\section*{When the quadratic theory of level shifts fails: two near-degenerate defect levels}

\subsection*{1. Model and conventions}

A point defect in a semiconductor crystal has two localized orbitals, $|1\rangle$ at energy $0$ and $|2\rangle$ at energy $D>0$. One vibrational mode of angular frequency $\omega$ mixes them. The Hamiltonian of one electron in this pair is
\begin{equation}
H=\hbar\omega\, b^\dagger b + D\,|2\rangle\langle 2| + g\,x\,\bigl(|1\rangle\langle 2|+|2\rangle\langle 1|\bigr),\qquad x=b+b^\dagger .
\label{eq:H}
\end{equation}
Here $b$ annihilates a phonon, $g>0$ is the coupling energy, and the zero-point energy $\hbar\omega/2$ is left out. The mode has no coupling diagonal in the orbitals, and spin plays no role.

The pair is empty before the electron arrives. The mode is then a free harmonic oscillator in thermal equilibrium at temperature $T$, with mean phonon number
\begin{equation}
n=\frac{1}{e^{\hbar\omega/k_BT}-1}.
\end{equation}
Two quantities are calculated for the lower level:
\begin{itemize}
\item the \emph{adiabatic average} $\Delta_{\rm ad}$, which is the lower electronic eigenvalue at fixed $x$, averaged over the thermal distribution of $x$;
\item the \emph{non-adiabatic shift} $\Delta_{\rm na}$, which is the shift of the quantized electron--phonon levels that start from $|1\rangle$, averaged with the thermal weights of the free mode.
\end{itemize}

\subsection*{2. The distribution of the coordinate}

In a state with a definite phonon number, $b^2$ and $(b^\dagger)^2$ have zero mean. Hence
\begin{equation}
\langle x^2\rangle=\langle b b^\dagger+b^\dagger b\rangle=2n+1 .
\end{equation}
By Bloch's theorem for the harmonic oscillator, the coordinate in thermal equilibrium has a Gaussian distribution. So $x=\sqrt{2n+1}\;y$, where $y$ is a standard normal variable with $\langle y^2\rangle=1$ and $\langle y^4\rangle=3$. The electronic coupling $gx$ then equals $\sigma y$, with the thermal coupling width
\begin{equation}
\sigma=g\sqrt{2n+1}.
\label{eq:sigma}
\end{equation}

\subsection*{3. The adiabatic average and its expansion}

At fixed $x$ the electronic matrix has diagonal entries $0$ and $D$ and off-diagonal entries $gx$. Its eigenvalues satisfy $E(E-D)=g^2x^2$, and the lower one is
\begin{equation}
E_-(x)=\frac D2-\sqrt{\frac{D^2}{4}+g^2x^2}
=\frac D2\left(1-\sqrt{1+u}\right),\qquad u=\frac{4g^2x^2}{D^2}.
\label{eq:Em}
\end{equation}
Since $\sqrt{1+u}=1+u/2-u^2/8+\dots$ for small $u$, the first two terms are
\begin{equation}
E_-(x)=-\frac{g^2x^2}{D}+\frac{g^4x^4}{D^3}-\dots
\end{equation}
Averaging with $\langle x^2\rangle=2n+1$ and $\langle x^4\rangle=3(2n+1)^2$ gives
\begin{equation}
\Delta_{\rm ad}\simeq-\frac{g^2(2n+1)}{D}+\frac{3g^4(2n+1)^2}{D^3}
=-\frac{\sigma^2}{D}+\frac{3\sigma^4}{D^3}.
\label{eq:series}
\end{equation}
The first term is the quadratic theory, so called because it keeps the energy to second order in the displacement.

The error of the quadratic term can be bounded. The second derivative of $\sqrt{1+u}$ is negative and the third is positive for $u\ge0$, so Taylor's theorem with remainder gives
\begin{equation}
1+\frac u2-\frac{u^2}{8}\;\le\;\sqrt{1+u}\;\le\;1+\frac u2 .
\end{equation}
Inserting this in \eqref{eq:Em} and averaging yields
\begin{equation}
-\frac{\sigma^2}{D}\;\le\;\Delta_{\rm ad}\;\le\;-\frac{\sigma^2}{D}+\frac{3\sigma^4}{D^3}.
\label{eq:bound1}
\end{equation}
The quadratic theory therefore overestimates the lowering, by at most the fraction $3\sigma^2/D^2$ of its own value. To keep this fraction below a tolerance $\varepsilon$, it suffices that
\begin{equation}
D\ge\sigma\sqrt{3/\varepsilon}.
\label{eq:tol}
\end{equation}

\subsection*{4. The limit of degenerate levels}

For small $D$ a different pair of bounds is useful. For any real $y$,
\begin{equation}
\sigma|y|\;\le\;\sqrt{\frac{D^2}{4}+\sigma^2y^2}\;\le\;\frac D2+\sigma|y| ,
\end{equation}
as squaring each part shows. The mean of $|y|$ is
\begin{equation}
\langle|y|\rangle=\frac{2}{\sqrt{2\pi}}\int_0^\infty y\,e^{-y^2/2}\,dy=\sqrt{\frac2\pi}.
\end{equation}
Subtracting the averaged square root from $D/2$ gives
\begin{equation}
-\sigma\sqrt{\frac2\pi}\;\le\;\Delta_{\rm ad}\;\le\;\frac D2-\sigma\sqrt{\frac2\pi}.
\label{eq:bound2}
\end{equation}
Both sides meet as $D\to0$, so
\begin{equation}
\lim_{D\to0}\Delta_{\rm ad}=-g\sqrt{\frac{2(2n+1)}{\pi}} .
\label{eq:limit}
\end{equation}
The adiabatic average stays finite while the quadratic term diverges as $1/D$. The quadratic result falls below the lower bound in \eqref{eq:bound2} as soon as
\begin{equation}
D<\sigma\sqrt{\pi/2}.
\label{eq:fail}
\end{equation}

\subsection*{5. The whole range of splittings}

The average can also be done in closed form. Substitute $\sigma y=(D/2)\sinh t$ and define $z=D^2/(16\sigma^2)$. Then
\begin{equation}
\sqrt{\frac{D^2}{4}+\sigma^2y^2}=\frac D2\cosh t,\qquad
dy=\frac{D}{2\sigma}\cosh t\,dt,\qquad
\frac{y^2}{2}=z(\cosh2t-1).
\end{equation}
With $\cosh^2t=(1+\cosh2t)/2$ and $v=2t$, the mean square root becomes
\begin{equation}
\frac{D^2e^{z}}{4\sigma\sqrt{2\pi}}\int_{-\infty}^{\infty}\frac{1+\cosh v}{4}\,e^{-z\cosh v}\,dv .
\end{equation}
The modified Bessel functions are $K_\nu(z)=\int_0^\infty e^{-z\cosh v}\cosh(\nu v)\,dv$, so the integral equals $(K_0+K_1)/2$ and
\begin{equation}
\Delta_{\rm ad}=\frac D2-\frac{D^2e^{z}}{8\sigma\sqrt{2\pi}}\bigl[K_0(z)+K_1(z)\bigr],\qquad z=\frac{D^2}{16\sigma^2}.
\label{eq:closed}
\end{equation}

\subsection*{6. Scaling with mass and temperature}

Let the mode have mass $M$, spring constant $K$ and displacement $Q$, and let the coupling be $\gamma Q$, with $K$ and $\gamma$ independent of $M$ and $T$. Then $\omega=\sqrt{K/M}$, $Q=\sqrt{\hbar/(2M\omega)}\,x$ and $g=\gamma\sqrt{\hbar/(2M\omega)}$. Since $2n+1=\coth(\hbar\omega/2k_BT)$,
\begin{equation}
\sigma^2=\frac{\gamma^2\hbar}{2\sqrt{KM}}\coth\frac{\hbar\omega}{2k_BT}.
\end{equation}
The two limits are
\begin{equation}
\sigma\to\gamma\sqrt{\frac{\hbar}{2\sqrt{KM}}}\quad(T\to0),\qquad
\sigma\to\gamma\sqrt{\frac{k_BT}{K}}\quad(k_BT\gg\hbar\omega).
\end{equation}
The degenerate shift \eqref{eq:limit} is proportional to $\sigma$. It scales as $M^{-1/4}$ at zero temperature, and as $T^{1/2}$ without any mass dependence at high temperature. The quadratic term is proportional to $\sigma^2$ and scales as $M^{-1/2}$ and $T$ in the same two limits.

\subsection*{7. Second-order non-adiabatic theory}

Now the phonons are kept as quanta. Take the product state $|1,m\rangle$ with $m$ phonons and energy $m\hbar\omega$. The coupling links it to two states:
\begin{itemize}
\item $|2,m+1\rangle$, with matrix element $g\sqrt{m+1}$ and an energy higher by $D+\hbar\omega$;
\item $|2,m-1\rangle$, with matrix element $g\sqrt m$ and an energy higher by $D-\hbar\omega$.
\end{itemize}
Second-order perturbation theory requires these matrix elements to be small compared with the magnitudes of the energy differences. It gives
\begin{equation}
\Delta_m=-g^2\left[\frac{m+1}{D+\hbar\omega}+\frac{m}{D-\hbar\omega}\right].
\end{equation}
This is linear in $m$, so the thermal average replaces $m$ by $n$:
\begin{equation}
\Delta_{\rm na}=-g^2\left[\frac{n+1}{D+\hbar\omega}+\frac{n}{D-\hbar\omega}\right]
=-\frac{g^2}{D+\hbar\omega}-\frac{2g^2nD}{D^2-(\hbar\omega)^2}.
\label{eq:na}
\end{equation}

Three consequences follow.

\emph{Wide splitting.} For $\hbar\omega\ll D$ at fixed $n$, both denominators tend to $D$ and $\Delta_{\rm na}\to-g^2(2n+1)/D$. The quadratic theory is thus the common limit of the two approaches when $D$ exceeds both $\sigma$ and $\hbar\omega$ by a large factor.

\emph{Degeneracy.} For $D\to0$ at fixed $\hbar\omega$, \eqref{eq:na} tends to $-g^2/\hbar\omega$. This can be checked directly. At $D=0$ the combinations $(|1\rangle\pm|2\rangle)/\sqrt2$ decouple, and completing the square gives
\begin{equation}
\hbar\omega\,b^\dagger b\pm g(b+b^\dagger)=\hbar\omega\left(b^\dagger\pm\frac{g}{\hbar\omega}\right)\left(b\pm\frac{g}{\hbar\omega}\right)-\frac{g^2}{\hbar\omega}.
\end{equation}
The shifted operators obey the same commutation rule as $b$ and $b^\dagger$, so each level moves by $-g^2/\hbar\omega$.

\emph{Resonance.} At $D=\hbar\omega$ the last term of \eqref{eq:na} diverges for $n>0$. There $|1,m\rangle$ and $|2,m-1\rangle$ are degenerate, and diagonalizing the coupling between them gives shifts $\pm g\sqrt m$ to first order in $g$.

The temperature trends can also differ. Equation \eqref{eq:Em} makes $\Delta_{\rm ad}$ fall as $\sigma$ grows with $T$. For $0<D<\hbar\omega$ the last term of \eqref{eq:na} is positive, so $\Delta_{\rm na}$ rises with $T$.

\subsection*{8. Numerical illustration: a model defect}

Take a model point defect with assumed splitting $D=$ 5 meV, assumed coupling $g=$ 5 meV and assumed phonon energy $\hbar\omega=$ 40 meV, at $T=$ 300 K. The mean phonon number is $n=$ 0.270, and \eqref{eq:sigma} gives $\sigma=$ 6.21 meV. Condition \eqref{eq:fail} reads $D<$ 7.78 meV and is met, so the quadratic result must violate the lower bound. The shifts of the lower level are:

\begin{center}
\begin{tabular}{lr}
Expression & Shift (meV)\\
\hline
Quadratic term, $-\sigma^2/D$ & −7.70\\
Quadratic plus quartic term, \eqref{eq:series} & 27.9\\
Full adiabatic average, \eqref{eq:closed} & −3.34\\
Lower bound and $D\to0$ limit, \eqref{eq:limit} & −4.95\\
Second-order non-adiabatic shift, \eqref{eq:na} & −0.513\\
Diagonalization of \eqref{eq:H} & −0.515
\end{tabular}
\end{center}

Adding the quartic term makes the shift positive, although $E_-(x)\le0$ for every $x$. The expansion has therefore failed, and \eqref{eq:closed} has to be used for the adiabatic average.

$D$ is varied in the figure, which compares the quadratic term with the full adiabatic average at fixed $g=$ 5 meV, $\hbar\omega=$ 40 meV and $T=$ 300 K. The two curves approach each other at large splitting. Toward small $D$ the quadratic term crosses the lower bound at $D=$ 7.78 meV and keeps falling, while the full average stays above that bound.

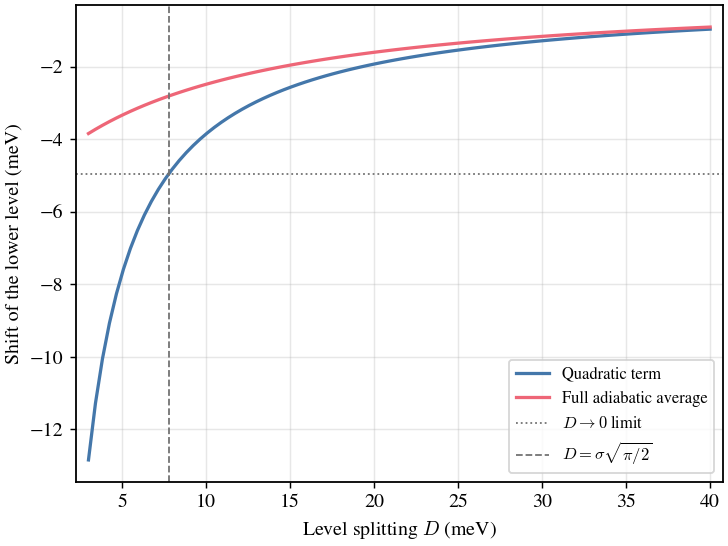

The last row uses the fact that the coupling changes the orbital and the phonon number by one step together. The product states form two separate chains, starting from $|1,0\rangle$ and $|2,0\rangle$, and each is cut off after 40 states. Each chain has a tridiagonal matrix with nonzero coupling between neighbours, so its eigenvalues cannot cross as $g$ is turned on. For $D<\hbar\omega$ the uncoupled energies rise along each chain, which identifies the eigenvalue that starts from each $|1,m\rangle$. The shifts for $m=0$ to $9$ are summed with weights $(1-e^{-\hbar\omega/k_BT})\,e^{-m\hbar\omega/k_BT}$. The second-order result differs from this sum by 0.47\,\%.

For the same $\sigma$ and a tolerance $\varepsilon=$ 0.1, condition \eqref{eq:tol} guarantees the quadratic form of the adiabatic average from $D=$ 34.0 meV upward. At the assumed splitting, the adiabatic average and the non-adiabatic shift differ by 2.82 meV, so a calculation for this model must state which of the two it reports.